# State-dependent read coupling and preferential boosting

**The statement.** A cell stores a one or a zero as the voltage $V_1$ or $V_0$ of a floating node, with $V_1>V_0$. A read line coupled to the node steps by $D$. If the capacitances belonging to state $i$ stay constant during the step, the node shifts by $k_iD$, and the separation of one and zero becomes

$$M=(V_1-V_0)+(k_1-k_0)D,\qquad k_i=\frac{C_{c,i}}{C_{c,i}+C_{r,i}}.$$

Here $C_{c,i}$ couples the node to the read line, and $C_{r,i}$ couples it to all terminals whose potentials are held fixed. The comments below derive this, apply it to a boosted 3T cell, and find the step at which the constancy condition ends.

**Comment 1, on "floating".** The write transistor is off and leakage is left out, so the charge on the node is the same before and after the step. Let $\Delta V_i$ be the node's shift. The voltage across the coupling capacitance changes by $\Delta V_i-D$, and the voltage across the remaining capacitance changes by $\Delta V_i$. Zero change of charge means

$$C_{c,i}(\Delta V_i-D)+C_{r,i}\Delta V_i=0
\quad\Rightarrow\quad
\Delta V_i=\frac{C_{c,i}}{C_{c,i}+C_{r,i}}\,D=k_iD .$$

Subtracting $V_0+k_0D$ from $V_1+k_1D$ gives $M$. With equal coupling in both states, the step moves both levels together and leaves their separation unchanged.

**Comment 2, on where the state dependence comes from.** In the boosted 3T cell the node is the gate of an n-channel storage transistor whose source is tied to the read wordline. Four premises define the model.

- Potentials are measured from the rest level of the read wordline. Its potential is $S$, which goes from $0$ to $D$.
- The select transistor stays off until the step has settled. An inverted storage channel then carries no steady current and takes the potential $S$ along its whole length.
- The threshold voltage $V_T$ is constant. The inversion charge is $-C_{ch}(V-S-V_T)$ for $V-S>V_T$ and zero otherwise. Its electrons come from the read wordline through the source, and its image charge sits on the gate.
- The source overlap contributes a constant capacitance $C_o$ to the read wordline, and the fixed terminals contribute a constant $C_r$. The capacitance from the gate to the node between storage and select transistors is set to zero. All these capacitances are positive except the one set to zero.

Up to a constant, the node charge is therefore

$$Q(V,S)=C_o(V-S)+C_rV+C_{ch}\max(V-S-V_T,\,0).$$

Let the one have its channel on at rest and the zero have it off. With the overdrives $u_i=V_i-V_T$, this means $u_1>0>u_0$. The coupling capacitances are then $C_{c,1}=C_o+C_{ch}$ and $C_{c,0}=C_o$, while $C_r$ is common to both states:

$$k_1=\frac{C_o+C_{ch}}{C_o+C_{ch}+C_r},\qquad k_0=\frac{C_o}{C_o+C_r}.$$

**Comment 3, on the sign of $k_1-k_0$.** Over a common denominator the numerator is $(C_o+C_{ch})(C_o+C_r)-C_o(C_o+C_{ch}+C_r)$. All terms cancel except $C_{ch}C_r$, so

$$k_1-k_0=\frac{C_{ch}C_r}{(C_o+C_r)(C_o+C_{ch}+C_r)}>0 .$$

A rising step thus lifts the one more than the zero and enlarges the separation. This is preferential boosting. A falling step pulls the one down further and shrinks the separation. The factor $C_r$ in the numerator matters: as $C_r\to0$, both coupling ratios tend to 1 and the preference vanishes.

**Comment 4, on "stay constant during the step".** The step changes the gate-to-source voltage, which decides whether the channel exists. While the state's capacitances hold, the overdrive $V-S-V_T$ becomes

$$u_i+k_iD-D=u_i-(1-k_i)D .$$

For $D>0$, the zero's overdrive becomes more negative, so its channel stays off. The one's overdrive falls and reaches zero at

$$D_{\text{off}}=\frac{u_1}{1-k_1}.$$

For $D<0$, the one's overdrive grows, so its channel stays on. The zero's overdrive rises and reaches zero when the fall $|D|$ equals

$$D_{\text{on}}=\frac{|u_0|}{1-k_0}.$$

The formula for $M$ thus holds in this cell for $-D_{\text{on}}\le D\le D_{\text{off}}$.

**Comment 5, on what happens beyond these limits.** Take $D>D_{\text{off}}$. The one shifts with ratio $k_1$ up to $D_{\text{off}}$ and with ratio $k_0$ afterwards:

$$\Delta V_1=k_1D_{\text{off}}+k_0(D-D_{\text{off}}),\qquad \Delta V_0=k_0D .$$

The difference of the shifts is $(k_1-k_0)D_{\text{off}}$, which no longer depends on $D$. For a fall $|D|>D_{\text{on}}$, the zero's channel turns on along the way:

$$\Delta V_1=-k_1|D|,\qquad \Delta V_0=-k_0D_{\text{on}}-k_1(|D|-D_{\text{on}}),$$

and the difference is $-(k_1-k_0)D_{\text{on}}$. For every step size,

$$M=\begin{cases}(V_1-V_0)+(k_1-k_0)\min(D,D_{\text{off}}), & D\ge0,\\[2pt](V_1-V_0)-(k_1-k_0)\min(|D|,D_{\text{on}}), & D<0.\end{cases}$$

Following the step in two pieces is legitimate because $Q(V,S)$ is continuous and strictly increasing in $V$. For a given charge and a given final $S$ there is one node voltage, whatever the waveform of the step.

**Comment 6, on where the extra signal comes from.** The step adds no charge to the node. The charge difference between the two states is fixed at its rest value,

$$Q_1-Q_0=(C_o+C_r)(V_1-V_0)+C_{ch}u_1 .$$

Beyond $D_{\text{off}}$ both channels are off, and the same capacitance $C_o+C_r$ applies to both states. Hence

$$M_{\max}=\frac{Q_1-Q_0}{C_o+C_r}=(V_1-V_0)+\frac{C_{ch}}{C_o+C_r}\,u_1 .$$

This agrees with Comment 5, since $(k_1-k_0)/(1-k_1)=C_{ch}/(C_o+C_r)$. The gain is the image charge $C_{ch}u_1$, released by the vanishing channel and spread over the capacitance that remains.

Beyond $D_{\text{on}}$ both channels are on, and the charge difference is divided by the larger capacitance:

$$M_{\min}=\frac{Q_1-Q_0}{C_o+C_{ch}+C_r}=u_1+\frac{C_o+C_r}{C_o+C_{ch}+C_r}\,|u_0| .$$

Both terms are positive. A falling step therefore shrinks the separation in this model but cannot reverse it.

**Comment 7, a numerical illustration.** Consider a model boosted 3T cell with assumed values $C_o=$ 0.1 fF, $C_{ch}=$ 0.4 fF, $C_r=$ 0.5 fF and $V_T=$ 0.4 V. The written levels are $V_1=$ 0.9 V and $V_0=$ 0.1 V, measured from the read wordline at rest. The overdrives are $u_1=$ 0.500 V and $u_0=$ −0.300 V, so the one has its channel on and the zero has it off.

The coupling ratios are $k_1=$ 0.500 and $k_0=$ 0.167. The limits are $D_{\text{off}}=$ 1 V for a rise and $D_{\text{on}}=$ 0.360 V for a fall. At rest the separation is 0.800 V. Four steps from the same rest level give:

| Step $D$ (V) | One after step (V) | Zero after step (V) | Separation $M$ (V) |
|---|---|---|---|
| +0.6 | 1.20 | 0.200 | 1 |
| +1.2 | 1.43 | 0.300 | 1.13 |
| −0.3 | 0.750 | 0.0500 | 0.700 |
| −0.6 | 0.600 | −0.0800 | 0.680 |

The first and third rows lie within the limits and follow $(V_1-V_0)+(k_1-k_0)D$. The second row has passed $D_{\text{off}}$ and shows $M_{\max}$; the fourth has passed $D_{\text{on}}$ and shows $M_{\min}$. In this model cell, the rise of 0.6 V adds 200 mV to the separation, with no charge added to the storage node.

The separation $M$ after the step is plotted against $D$ for this cell, with the capacitances, $V_T$ and the written levels held at the values above. Between $-D_{\text{on}}$ and $D_{\text{off}}$ the full model coincides with the straight line for constant capacitances. Outside these limits the line continues, while the separation stays at $M_{\min}=$ 0.680 V for larger falls and at $M_{\max}=$ 1.13 V for larger rises.

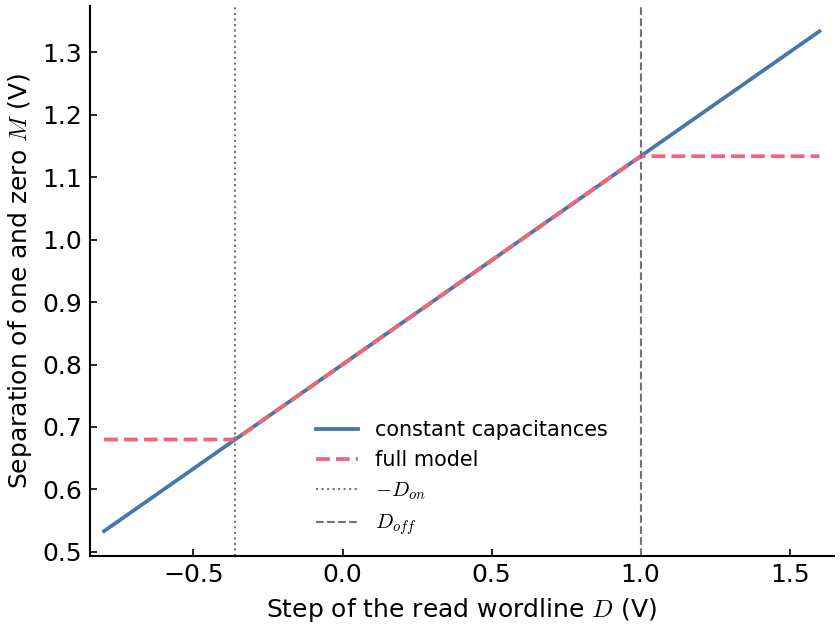

